\section{Capillary adhesion at fixed humidity and finite gap: limits and scaling}

\subsection{Premises and dimensionless groups}

A rigid, smooth sphere of radius $R$ is held at a gap $z\ge 0$ above a rigid, smooth plane, and an axisymmetric liquid bridge joins the two. The liquid is an incompressible continuum with surface tension $\gamma$ and molecular volume $v$. It meets both solids at the same contact angle $\theta$, measured through the liquid, with $0\le\theta<\pi/2$; we write $c=\cos\theta$. Gravity, adsorbed films and direct forces between the solids are left out. At every gap the bridge is in equilibrium with an ideal vapour at temperature $T$ and relative humidity $h<1$. The force $F$ is counted positive when it is attractive.

Equality of the chemical potentials of liquid and vapour puts the liquid pressure below the gas pressure by $\Delta p=(k_BT/v)\ln(1/h)$. We define the Kelvin radius $r$ by $\Delta p=\gamma/r$, so that
\begin{equation}
r=\frac{\lambda}{\ln(1/h)},\qquad \lambda=\frac{\gamma v}{k_BT}.
\label{eq:kelvin}
\end{equation}
By the Young--Laplace law, $1/r$ is the sum of the two principal curvatures of the meniscus, each counted positive where the surface is concave as seen from the gas.

Temperature, humidity and molecular volume enter the mechanical problem through $r$. The five quantities $F,\gamma,R,r,z$ contain two independent dimensions, force and length, and so form three dimensionless groups, to which $\theta$ is added. With numerical factors chosen for later convenience,
\begin{equation}
F=F_0\,f(\epsilon,\zeta,\theta),\qquad F_0=4\pi\gamma Rc,\qquad
\epsilon=\frac rR,\qquad \zeta=\frac{z}{2rc}.
\label{eq:groups}
\end{equation}

\subsection{Force balance on the bridge}

Let $x$ be the radius of the meniscus at height $y$, and let $\alpha$ be the angle between the inward radial direction and the tangent to the profile, directed from the plane to the sphere. Then $dy=-\tan\alpha\,dx$. The contact line on the sphere has radius $a=R\sin\psi$, which defines the filling angle $\psi$. Along the profile $\alpha$ runs from $\theta$ at the plane to $\pi-\theta-\psi$ at the sphere.

A horizontal section transmits the pressure deficit over its area and the vertical component of the surface tension along its rim. Each slice of liquid is in equilibrium, so the sum is the same at every height:
\begin{equation}
F=\frac{\pi\gamma x^2}{r}+2\pi\gamma x\sin\alpha\equiv\frac{\pi\gamma b^2}{r}.
\label{eq:balance}
\end{equation}
This defines a length $b$, with $b^2=4Rrcf$. Evaluation at the sphere gives
\begin{equation}
b^2=a^2+2ra\sin(\theta+\psi).
\label{eq:b}
\end{equation}
Solving Eq.~\eqref{eq:balance} for the profile gives $x=\sqrt{b^2+r^2\sin^2\alpha}-r\sin\alpha$. We integrate $dy$ and equate the result to the height of the upper contact line:
\begin{equation}
z+R(1-\cos\psi)=r\int_\theta^{\pi-\theta-\psi}\sin\alpha
\left(1-\frac{r\sin\alpha}{\sqrt{b^2+r^2\sin^2\alpha}}\right)d\alpha .
\label{eq:height}
\end{equation}
The bracket is the meridional radius of curvature in units of $r$; its second term comes from the azimuthal curvature. Equations~\eqref{eq:balance}--\eqref{eq:height} give $F$ and $z$ as functions of $\psi$, and each limit below is an expansion of them.

\subsection{The small meniscus}

Take $\epsilon\ll1$ at fixed $\theta$. The right side of Eq.~\eqref{eq:height} is less than $2r$, so $a^2<4Rr$ and $\psi$ is at most of order $\epsilon^{1/2}$. For $b\gg r$, expansion in $\psi$ and $r/b$ gives
\begin{equation}
z+\frac{a^2}{2R}=2rc-\frac{ra\sin\theta}{R}-\frac{gr^2}{b},
\qquad
g=\int_\theta^{\pi-\theta}\sin^2\alpha\,d\alpha=\frac\pi2-\theta+\sin\theta\cos\theta ,
\label{eq:expanded}
\end{equation}
with remainders of order $r^2/R$ and $r^4/b^3$. To the same order Eq.~\eqref{eq:b} reads $b^2/2R=a^2/2R+ra\sin\theta/R$. The term due to the tilt of the sphere's surface is thus absorbed when $a$ is replaced by $b$, leaving $z=2rc-b^2/2R-gr^2/b$. In scaled form,
\begin{equation}
1-\zeta=f+\frac{\delta}{\sqrt f},\qquad
\delta=\frac{g}{4c^{3/2}}\sqrt\epsilon .
\label{eq:reduced}
\end{equation}
The remainder is of order $\epsilon$ as long as $f$ is of order $\delta^{2/3}$ or larger. To this accuracy the three arguments of $f$ have collapsed into two, $\zeta$ and $\delta$.

The limit $\delta\to0$ at fixed $\zeta<1$ gives $f=1-\zeta$, that is,
\begin{equation}
F=4\pi\gamma R\cos\theta\left(1-\frac{z}{2r\cos\theta}\right),
\qquad z<2r\cos\theta .
\label{eq:linear}
\end{equation}
This is the pressure deficit $\gamma/r$ acting on the area $2\pi R(2rc-z)$. At contact the area is proportional to $r$ and the pressure deficit to $1/r$, so the humidity cancels. It remains in the range $2rc$ and in the slope $dF/dz=-2\pi\gamma R/r$.

\subsection{Small and large gaps}

One iteration of Eq.~\eqref{eq:reduced} gives the leading correction,
\begin{equation}
f\simeq1-\zeta-\frac{\delta}{\sqrt{1-\zeta}},\qquad 1-\zeta\gg\delta^{2/3}.
\label{eq:first}
\end{equation}
The correction lowers the force and is of order $\sqrt{r/R}$. For small gaps $f\simeq1-\zeta-\delta$, so the loss due to the gap overtakes the loss due to azimuthal curvature at $\zeta=\delta$, or $z=2rc\,\delta$.

At large gaps the correction becomes comparable to $1-\zeta$ when $1-\zeta\sim\delta^{2/3}$, and Eq.~\eqref{eq:reduced} must be kept whole. Its right side has a minimum where $f^{3/2}=\delta/2$. There is therefore a largest gap, marked by an asterisk:
\begin{equation}
f_*=\left(\frac\delta2\right)^{2/3},\qquad \zeta_*=1-3f_* .
\label{eq:fold}
\end{equation}
In dimensional form,
\begin{equation}
z_*=2rc-\tfrac32\,r\,(g^2\epsilon)^{1/3},\qquad
F_*=\pi\gamma R\,(g^2\epsilon)^{1/3}.
\label{eq:folddim}
\end{equation}
Here $b/r=(g/\epsilon)^{1/3}\gg1$, so the premise of the expansion still holds. The bridge ends at a finite force, and the relative correction to its range scales as $\epsilon^{1/3}$, whereas that to the contact force scales as $\epsilon^{1/2}$. Expanding about the minimum gives
\begin{equation}
f\simeq f_*\pm\sqrt{\tfrac43 f_*(\zeta_*-\zeta)} .
\end{equation}
Two branches meet at $\zeta_*$ with infinite slope, and the upper one continues into Eq.~\eqref{eq:first}.

To compare the branches with each other and with the dry gap, we use the grand potential measured from the dry state,
\begin{equation}
\Omega=\gamma A_{lv}-\gamma cA_{sl}+\frac{\gamma V}{r},
\end{equation}
where $A_{lv}$ is the area of the meniscus, $A_{sl}$ the wetted area and $V$ the liquid volume. An equilibrium shape makes $\Omega$ stationary, so $d\Omega=F\,dz$ along either branch. Integrating from their common end point towards smaller gaps shows that the branch with the larger force has the lower $\Omega$; we follow that branch. With $d\zeta$ taken from Eq.~\eqref{eq:reduced}, the integral is
\begin{equation}
\Omega=2rcF_0\left(\delta\sqrt f-\tfrac12f^2\right)+O(\gamma r^2).
\label{eq:omega}
\end{equation}
The constant of integration is of order $\gamma r^2$ because the lower branch continues to $b\sim r$, where no dimension of the bridge exceeds the order of $r$. The bridge and the dry gap have equal grand potential at
\begin{equation}
f_e=(2\delta)^{2/3},\qquad \zeta_e=1-\tfrac32(2\delta)^{2/3},
\label{eq:coex}
\end{equation}
with a remainder of order $\epsilon^{2/3}$ in $\zeta_e$. Below $\zeta_e$ the bridge has the lower grand potential. Between $\zeta_e$ and $\zeta_*$ it still exists as a solution, but the dry gap lies lower.

Setting $f\simeq1-\delta$ in Eq.~\eqref{eq:omega} gives the reversible work of separation from contact,
\begin{equation}
W\simeq rcF_0(1-4\delta).
\label{eq:work}
\end{equation}
At leading order this work grows in proportion to $r$, although the contact force is independent of $r$.

\subsection{Low and high humidity}

Now fix a gap $0<z\ll R$ and vary $h$. Inserting Eq.~\eqref{eq:kelvin} into Eq.~\eqref{eq:linear} gives
\begin{equation}
F=F_0\left(1-\frac{\ln h}{\ln h_0}\right),\qquad
h_0=\exp\left(-\frac{2c\lambda}{z}\right).
\end{equation}
At this order the force rises from zero at the threshold $h_0$ and is linear in $\ln h$. The condition $\zeta=\zeta_e$ moves the equilibrium threshold up to $h_e$, where
\begin{equation}
\ln\frac1{h_e}\simeq\frac{2c\lambda}{z}\left[1-\tfrac32(2\delta_0)^{2/3}\right]
\label{eq:threshold}
\end{equation}
and $\delta_0$ is $\delta$ evaluated at $r=z/2c$. At $h_e$ the equilibrium force jumps from zero to $F_0f_e$.

As the humidity rises, $\zeta$ falls as $1/r$ while $\delta$ grows as $r^{1/2}$. Where both are small, $f\simeq1-\zeta-\delta$ has a maximum at $\delta=2\zeta$, which gives
\begin{equation}
r_m=\left(\frac{16cRz^2}{g^2}\right)^{1/3},\qquad
f_m=1-\frac{3z}{2cr_m},\qquad h_m=e^{-\lambda/r_m}.
\label{eq:max}
\end{equation}
At this point $\zeta$ and $\delta$ are both of order $(z/R)^{1/3}$, as the expansion requires. The maximum separates a regime in which the gap limits the force from one in which the azimuthal curvature does.

The small-meniscus regime ends at $r\sim R$, that is, at $1-h\simeq\lambda/R$ for $R\gg\lambda$. For the opposite limit $\epsilon\gg1$, take $\theta>0$ and write $k=F/2\pi\gamma$, so that $b^2=2kr$. When $k/r\ll\sin^2\alpha$ along the whole profile, Eq.~\eqref{eq:b} and the expansion of Eq.~\eqref{eq:height} give
\begin{equation}
\begin{aligned}
k&=R\sin\psi\sin(\theta+\psi)+\frac{R^2\sin^2\psi}{2r},\\
z+R(1-\cos\psi)&\simeq kI_1-\frac{3k^2I_3}{2r},\qquad
I_n=\int_\theta^{\pi-\theta-\psi}\frac{d\alpha}{\sin^n\alpha}.
\end{aligned}
\label{eq:large}
\end{equation}
At $1/r=0$ the meniscus is the catenoid $x\sin\alpha=k$, and its filling angle solves
\begin{equation}
\frac zR+1-\cos\psi=\sin\psi\,\sin(\theta+\psi)\,
\ln\left(\cot\frac\theta2\,\cot\frac{\theta+\psi}{2}\right).
\label{eq:catenoid}
\end{equation}
The larger root gives the saturation force $F_\infty=2\pi\gamma R\sin\psi\sin(\theta+\psi)$. Linearising Eq.~\eqref{eq:large} about it yields
\begin{equation}
\Delta k=R\sin(\theta+2\psi)\,\Delta\psi+\frac{R^2\sin^2\psi}{2r},\qquad
2R\sin\psi\,\Delta\psi=I_1\Delta k-\frac{3k^2I_3}{2r}.
\end{equation}
Eliminating $\Delta\psi$, we find
\begin{equation}
F\simeq F_\infty\left(1+C\frac Rr\right),\qquad
C=\frac{2R^2\sin^3\psi-3k^2I_3\sin(\theta+2\psi)}
{2kR\,[\,2\sin\psi-I_1\sin(\theta+2\psi)\,]},
\label{eq:sat}
\end{equation}
with $C$ evaluated on the catenoid. Since $1/r\simeq(1-h)/\lambda$ near saturation, the force approaches $F_\infty$ linearly in $1-h$. The same result describes a small sphere, $R\ll r$, at fixed $z/R$.

\subsection{Small and large contact angles}

For $\theta\ll1$ we have $c\simeq1-\theta^2/2$ and $g\simeq\pi/2-2\theta^3/3$, so $\delta\simeq(\pi/8)\sqrt\epsilon\,(1+3\theta^2/4)$. A completely wetting liquid gives the contact force $4\pi\gamma R\,(1-\pi\sqrt\epsilon/8)$. By Eq.~\eqref{eq:linear}, a small contact angle lowers the force by $2\pi\gamma R\theta^2$, whatever the gap within the range of that equation.

For $\varphi=\pi/2-\theta\ll1$ we have $c\simeq\varphi$, $g\simeq2\varphi$ and $\delta\simeq\frac12\sqrt{\epsilon/\varphi}$. The condition $\delta\ll1$ for Eq.~\eqref{eq:linear} is therefore $r\ll R\cos\theta$. To pass beyond it, take $z=0$ and return to Eq.~\eqref{eq:height}. The range of integration has the small width $2\varphi-\psi$, and $\sin\alpha\simeq1$ throughout. Then $b^2\simeq a^2+2ra$, and
\begin{equation}
\frac{a^2}{2R}=r\left(2\varphi-\frac aR\right)\frac{a}{a+r},
\qquad\text{or}\qquad a^2+3ra=4\varphi Rr .
\end{equation}
The force is $F=\pi\gamma(4\varphi R-a)$, and the positive root gives
\begin{equation}
f=1-\frac{2}{3+\sqrt{9+16\varphi/\epsilon}} .
\label{eq:neutral}
\end{equation}
For $\varphi\gg\epsilon$ this reproduces $f\simeq1-\delta$. For $\varphi\ll\epsilon$ it becomes $f\simeq\frac23+\frac4{27}\varphi/\epsilon$. The force thus vanishes linearly in $\varphi$, with two thirds of the slope given by Eq.~\eqref{eq:linear}. The two terms under the root are equal at the crossover $\varphi=9\epsilon/16$.

\subsection{A silica sphere on oxidised silicon}

Consider a model of a silica sphere of diameter $1\,\mu$m on oxidised silicon, in air at $T=298$~K and $h=0.45$. For the condensed water we assume $\gamma=0.072$~N/m and $v=0.03$~nm$^3$. We also assume $\theta=30^\circ$ on both solids, a gap $z=0.5$~nm and a particle density $\rho_s=2000$~kg/m$^3$. The results are those of this model.

The lengths are $\lambda=0.525$~nm, $r=0.657$~nm and $2rc=1.14$~nm. The groups are $\epsilon=0.00131$, $\delta=0.0167$ and $\zeta=0.439$, and the force scale is $F_0=392$~nN. Equation~\eqref{eq:linear} gives $F=220$~nN and Eq.~\eqref{eq:first} gives $211$~nN. Numerical solution of Eqs.~\eqref{eq:balance}--\eqref{eq:height} gives $211$~nN.

Azimuthal curvature lowers the contact force by $1.7$ percent and shortens the range by $12$ percent. The bridge is favoured over the dry gap up to $z=0.96$~nm, which includes the assumed gap, and it ends at $z_*=0.998$~nm with $F_*=16$~nN. The work of separation from contact is $W=2.1 \times 10^{-16}$~J, or $5.1 \times 10^{4}\,k_BT$. The crossover of Eq.~\eqref{eq:neutral} lies $0.042^\circ$ below a right angle.

How well do the simple approximations hold as the bridge is stretched to its end? The figure shows the force at $h=0.45$ and $\theta=30^\circ$ from the assumed gap to $z_*$, comparing the two branches of Eq.~\eqref{eq:reduced} with the linear law, Eq.~\eqref{eq:linear}, and its first correction, Eq.~\eqref{eq:first}. The linear law lies too high throughout, while the first correction follows the upper branch closely until the gap nears $\zeta_e$, beyond which the dry gap is favoured and the branch turns down to meet the lower one at $F_*=16$~nN.

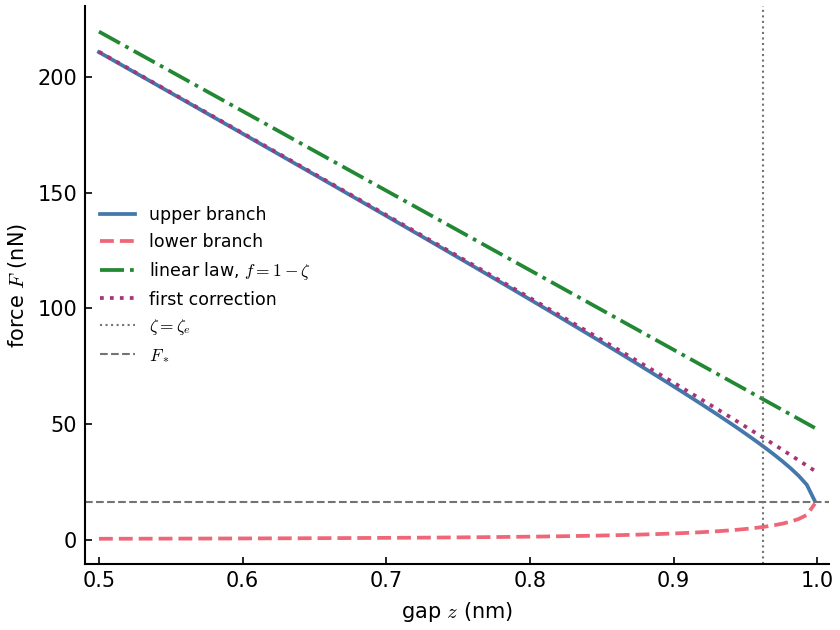

At the assumed gap the force varies with humidity as follows.
\begin{center}
\begin{tabular}{cccccc}
\hline
$h$ & $r$ (nm) & $\zeta$ & $\delta$ & $F$ (nN), Eq.~\eqref{eq:linear} & $F$ (nN), Eq.~\eqref{eq:reduced}\\
\hline
$0.30$ & $0.436$ & $0.662$ & $0.0136$ & $132$ & $123$\\
$0.45$ & $0.657$ & $0.439$ & $0.0167$ & $220$ & $211$\\
$0.70$ & $1.47$ & $0.196$ & $0.0249$ & $315$ & $304$\\
$0.90$ & $4.98$ & $0.0579$ & $0.0458$ & $369$ & $350$\\
\hline
\end{tabular}
\end{center}
The threshold is $h_0=0.16$ at leading order and $h_e=0.20$ from Eq.~\eqref{eq:threshold}. Equation~\eqref{eq:max} places the maximum at $h_m=0.94$, with $f_m=0.91$. The crossover $r=R$ lies at $1-h=0.0010$, and beyond it the force tends to $F_\infty=208$~nN with $C=0.77$. The given humidity lies between $h_e$ and $h_m$, in the regime limited by the gap.

On the upper branch of Eq.~\eqref{eq:reduced} the force decreases as the gap opens, so the load needed for quasistatic detachment is the force at the starting gap. Dividing it by the particle mass gives the load per unit mass,
\begin{equation}
\frac{F}{\frac43\pi\rho_sR^3}=\frac{3\gamma cf}{\rho_sR^2}.
\end{equation}
At fixed $\zeta$ with $1-\zeta\gg\delta^{2/3}$, Eq.~\eqref{eq:first} gives $f\simeq1-\zeta$, so this load scales as $R^{-2}$. For the model particle it is $2.0 \times 10^{8}$~m/s$^2$.